# Optimal uniform block size of a carry-skip adder

## Statement

An adder for words of $n$ bits is divided into $m=n/k$ blocks of $k$ bits each, with $m\ge 2$. A carry takes the time $t_r$ to ripple through one bit and the time $t_s$ to skip one block. Under the premises listed below, the last carry needed for the sum is ready, in the worst case, at

$$T(k)=2(k-1)\,t_r+\left(\frac{n}{k}-2\right)t_s .$$

As a function of a real variable $k>0$, this expression has its single minimum at

$$k^*=\sqrt{\frac{n\,t_s}{2\,t_r}},\qquad T^*=T(k^*)=2\sqrt{2\,n\,t_r t_s}-2t_r-2t_s .$$

Write $\rho=t_s/t_r$ for the delay ratio. The point $k^*$ lies in the range $1\le k\le n/2$ of the adder if and only if $n\rho\ge 2$ and $n\ge 2\rho$. If $n<2\rho$, no division into equal blocks is faster than a plain ripple adder.

The delay $T^*$ is reached by an adder when $k^*$ is a whole number that divides $n$ and is at most $n/2$. In all other cases it is a lower bound for $T(k)$, and the best block size is found by comparing the divisors of $n$ next to $k^*$.

## Premises and conventions

**Logic.** The operands have bits $a_i$ and $b_i$ with $i=0,\dots,n-1$, where bit 0 is the least significant. Define

$$p_i=a_i\oplus b_i,\qquad g_i=a_i b_i .$$

The carry into bit $i$ is $c_i$, and the carry into the adder is $c_0=0$. The carry cell of bit $i$ is a multiplexer controlled by $p_i$:

$$c_{i+1}=\begin{cases}c_i,&p_i=1,\\ g_i,&p_i=0.\end{cases}$$

The output is the $n$-bit sum with bits $p_i\oplus c_i$. The carry out of bit $n-1$ is not used, so the last carry needed is $c_{n-1}$.

**Blocks.** Block $b$, with $b=1,\dots,m$, holds the bits from $(b-1)k$ to $bk-1$. Let $C_b$ be the carry that block $b$ delivers to block $b+1$.

- Block 1 has no skip logic. It delivers its ripple carry, $C_1=c_k$.
- Each of the blocks $2,\dots,m-1$ has a skip multiplexer controlled by $P_b$, the product of all $p_i$ in the block. It delivers $C_b=C_{b-1}$ if $P_b=1$, and the ripple carry of the block if $P_b=0$.
- Block $m$ has no skip logic, since its outgoing carry is not used.

**Timing.** Time zero is the moment at which all $p_i$, all $P_b$, the carry $c_1$ and the outputs of all carry cells with $p_i=0$ become ready. The carry $c_1$ can be included because $c_0=0$ gives $c_1=g_0$ for either value of $p_0$.

A carry cell with $p_i=1$ has its output ready a time $t_r$ after its input $c_i$. A skip multiplexer has its output ready a time $t_s$ after the data input that it selects. The input that is not selected has no influence on the ready time. The delay $t_s$ includes the wiring of the skip path. Both delays are positive and equal for all bits and all blocks.

The time $T$ ends when all carries $c_0,\dots,c_{n-1}$ are ready. The formation of $p_i$, $g_i$ and $P_b$ before time zero and the final exclusive-or of the sum are outside $T$.

## Proof of the delay formula

### No carry is later than $T(k)$

Let $A_b$ be the latest ready time of $C_b$ over all operands. The first claim is

$$A_b\le (k-1)t_r+(b-1)t_s,\qquad 1\le b\le m-1 .$$

*Block 1.* The carry $c_1$ is ready at time zero. Between $c_1$ and $c_k$ lie the cells of bits $1,\dots,k-1$, which are $k-1$ cells. Hence $A_1\le(k-1)t_r$, which is the claim for $b=1$.

*Step from $b-1$ to $b$.* Suppose that the claim holds for block $b-1$, where $2\le b\le m-1$. There are two cases.

1. If $P_b=1$, the multiplexer selects $C_{b-1}$. Its output is ready no later than $A_{b-1}+t_s$.
2. If $P_b=0$, at least one bit of the block has $p_i=0$. Take the highest such bit. The output of its cell is ready at time zero, and at most $k-1$ cells of the block lie above it. The ripple carry of the block is therefore ready no later than $(k-1)t_r$, and the multiplexer output no later than $(k-1)t_r+t_s$.

By the claim for $b-1$, the first case gives at most $(k-1)t_r+(b-1)t_s$. The second case gives no more than this, because $b-1\ge1$. This proves the claim for all blocks that deliver a carry.

Now consider the carries inside the blocks. In block 1 they are ready no later than $(k-1)t_r$. In block $b\ge2$, the carry into any bit is separated from $C_{b-1}$ by at most $k-1$ cells. If one of these cells has $p_i=0$, the path starts afresh there at time zero and is shorter. Each carry into a bit of block $b$ is thus ready no later than

$$A_{b-1}+(k-1)t_r\le 2(k-1)t_r+(b-2)t_s .$$

The right-hand side grows with $b$ and is largest for $b=m$. With $m=n/k$ this largest value is $T(k)$.

### One pair of operands reaches $T(k)$

Choose $a_0=b_0=1$, and $a_i=1$, $b_i=0$ for all $i\ge1$. Then $g_0=1$, and $p_i=1$ for all $i\ge1$. The carry generated in bit 0 has to travel to bit $n-1$, and its path has three parts:

- $k-1$ carry cells in block 1, with the delay $(k-1)t_r$;
- $m-2$ skip multiplexers, all with $P_b=1$, with the delay $(m-2)t_s$;
- $k-1$ carry cells in block $m$, from $C_{m-1}$ to $c_{n-1}$, with the delay $(k-1)t_r$.

The sum of the three parts is $T(k)$. Since no carry is later, $T(k)$ is the worst-case delay. $\square$

## Proof of the minimum

Collect the terms of $T(k)$ that depend on $k$:

$$T(k)=2k\,t_r+\frac{n\,t_s}{k}-2t_r-2t_s .$$

The first term grows with $k$, because the carry ripples through two end blocks. The second falls with $k$, because fewer blocks remain to be skipped. The derivative is

$$\frac{dT}{dk}=2t_r-\frac{n\,t_s}{k^2}=2t_r\left(1-\frac{k^{*2}}{k^2}\right),\qquad k^{*2}=\frac{n\,t_s}{2t_r}.$$

It is negative for $0<k<k^*$, zero at $k^*$ and positive for $k>k^*$. The function therefore falls strictly up to $k^*$ and rises strictly beyond it, which makes $k^*$ the single minimum.

At $k^*$ the two variable terms are equal:

$$2k^*t_r=2t_r\sqrt{\frac{n\,t_s}{2t_r}}=\sqrt{2\,n\,t_rt_s},\qquad
\frac{n\,t_s}{k^*}=n\,t_s\sqrt{\frac{2t_r}{n\,t_s}}=\sqrt{2\,n\,t_rt_s}.$$

Their sum is $2\sqrt{2\,n\,t_rt_s}$. Subtracting $2t_r+2t_s$ gives the stated $T^*$. $\square$

The cost of a different block size follows by inserting $n\,t_s=2t_rk^{*2}$:

$$T(k)-T^*=2t_r\left(k+\frac{k^{*2}}{k}-2k^*\right)=\frac{2t_r\,(k-k^*)^2}{k}.$$

## Range of the optimum and comparison with a ripple adder

The delay formula was derived for at least two blocks of at least one bit, so $1\le k\le n/2$. In terms of $\rho$, the optimum is $k^*=\sqrt{n\rho/2}$. Squaring the two bounds gives

$$k^*\ge1\iff n\rho\ge2,\qquad k^*\le\frac n2\iff \frac{n\rho}{2}\le\frac{n^2}{4}\iff n\ge2\rho .$$

A plain ripple adder has no skip logic. Its longest path leads from $c_1$ to $c_{n-1}$ through $n-2$ cells, so its delay is

$$T_{\text{rip}}=(n-2)\,t_r .$$

For a given block size, use $n=mk$ to compare the two adders:

$$T_{\text{rip}}-T(k)=(n-2k)\,t_r-(m-2)\,t_s=(m-2)(k\,t_r-t_s).$$

Each of the $m-2$ skipped blocks saves $k$ ripple delays and costs one skip delay. The skip adder is faster if and only if $m>2$ and $k>\rho$.

For the optimum, the same difference is a perfect square:

$$T_{\text{rip}}-T^*=t_r\left(n-2\sqrt{2n\rho}+2\rho\right)=t_r\left(\sqrt n-\sqrt{2\rho}\right)^2 .$$

It vanishes at $n=2\rho$. There $k^*=n/2=\rho$, so that the adder has two blocks and no skip multiplexer.

If $n<2\rho$, then $k^*>n/2$, and $T(k)$ falls over the whole range $1\le k\le n/2$. Hence $T(k)\ge T(n/2)=(n-2)t_r=T_{\text{rip}}$ for each permitted block size. This proves the last claim about short words in the statement.

## Choice among whole-number block sizes

Equal blocks require that $k$ divides $n$. Because $T$ falls strictly below $k^*$ and rises strictly above it, the best divisor is either the largest one not above $k^*$ or the smallest one not below it, within $1\le k\le n/2$.

For two block sizes $k_1<k_2$, subtraction gives

$$T(k_2)-T(k_1)=2t_r(k_2-k_1)+n\,t_s\left(\frac1{k_2}-\frac1{k_1}\right)
=2t_r(k_2-k_1)\left(1-\frac{k^{*2}}{k_1k_2}\right).$$

The smaller block size is better if $k_1k_2>k^{*2}$, and the larger one if $k_1k_2<k^{*2}$. The decision thus depends on whether $k^*$ lies below or above the geometric mean $\sqrt{k_1k_2}$.

## Numerical illustration: an FPGA adder with slow skip logic

Consider a model FPGA in which the carry cells form a hard-wired chain, while the skip multiplexers are built from lookup tables and general routing. The word length is $n=$ 128 bits. The ripple delay is assumed to be $t_r=$ 20 ps per bit, and the skip delay is assumed to be $t_s=$ 400 ps per block, wiring included. The results below belong to this model.

**Delay ratio.** Here $\rho=t_s/t_r=$ 20. The shortest word for which $k^*$ lies in the permitted range has $2\rho=$ 40 bits. The given word is longer, so an interior optimum exists.

**Continuous optimum.** The formulas give $k^*=$ 35.8 bits and $T^*=$ 2.022 ns.

**Permitted block sizes.** The neighbouring divisors of $n$ are 32 and 64. Their product is 2048, which is larger than $k^{*2}=$ 1280. The smaller of the two is therefore the best block size. The table shows the delays from $T(k)$, with the difference from the plain ripple adder in the last column.

| $k$ (bits) | blocks $m$ | $T(k)$ (ns) | $T_{\text{rip}}-T(k)$ (ns) |
|---:|---:|---:|---:|
| 8 | 16 | 5.88 | -3.36 |
| 16 | 8 | 3.00 | -0.48 |
| 32 | 4 | 2.04 | 0.48 |
| 64 | 2 | 2.52 | 0 |

With blocks of 32 bits, the carry delay is 2.04 ns, compared with 2.52 ns for the plain ripple adder. This is a reduction of 19.0 %. The delay exceeds the lower bound $T^*$ by 17.8 ps, in agreement with $2t_r(k-k^*)^2/k$.

Blocks of 16 bits make the adder slower than the plain chain. Their size is below $\rho$, so each skip takes longer than the ripple path that it replaces.

The block size $k$ runs from 8 to 64 bits in the plot of the carry delay $T(k)$, with $n=$ 128 bits, $t_r=$ 20 ps and $t_s=$ 400 ps held fixed. The curve lies below the delay of the plain ripple adder only between $k=\rho=$ 20 and $k=n/2=$ 64 bits. Among the marked divisors of $n$, only 32 lies in this interval, close to the minimum at $k^*$.

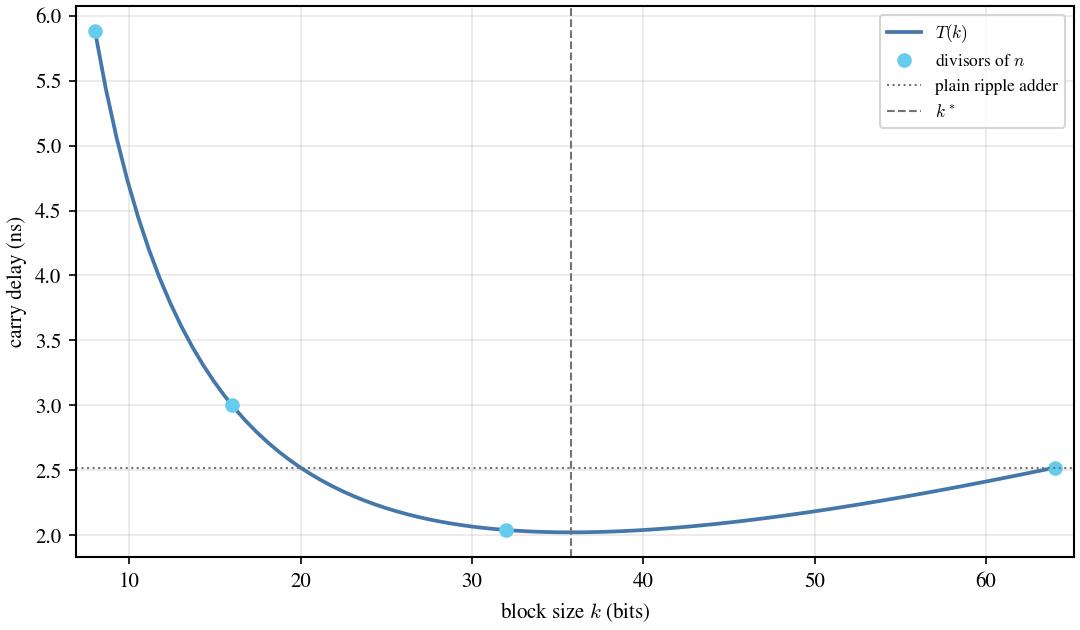

**A shorter word.** With the same delays, a word of 32 bits is shorter than $2\rho$. Blocks of 8 bits would give 1.08 ns, while the plain ripple chain needs 0.60 ns. For this word, the hard-wired chain without skip logic is the faster choice.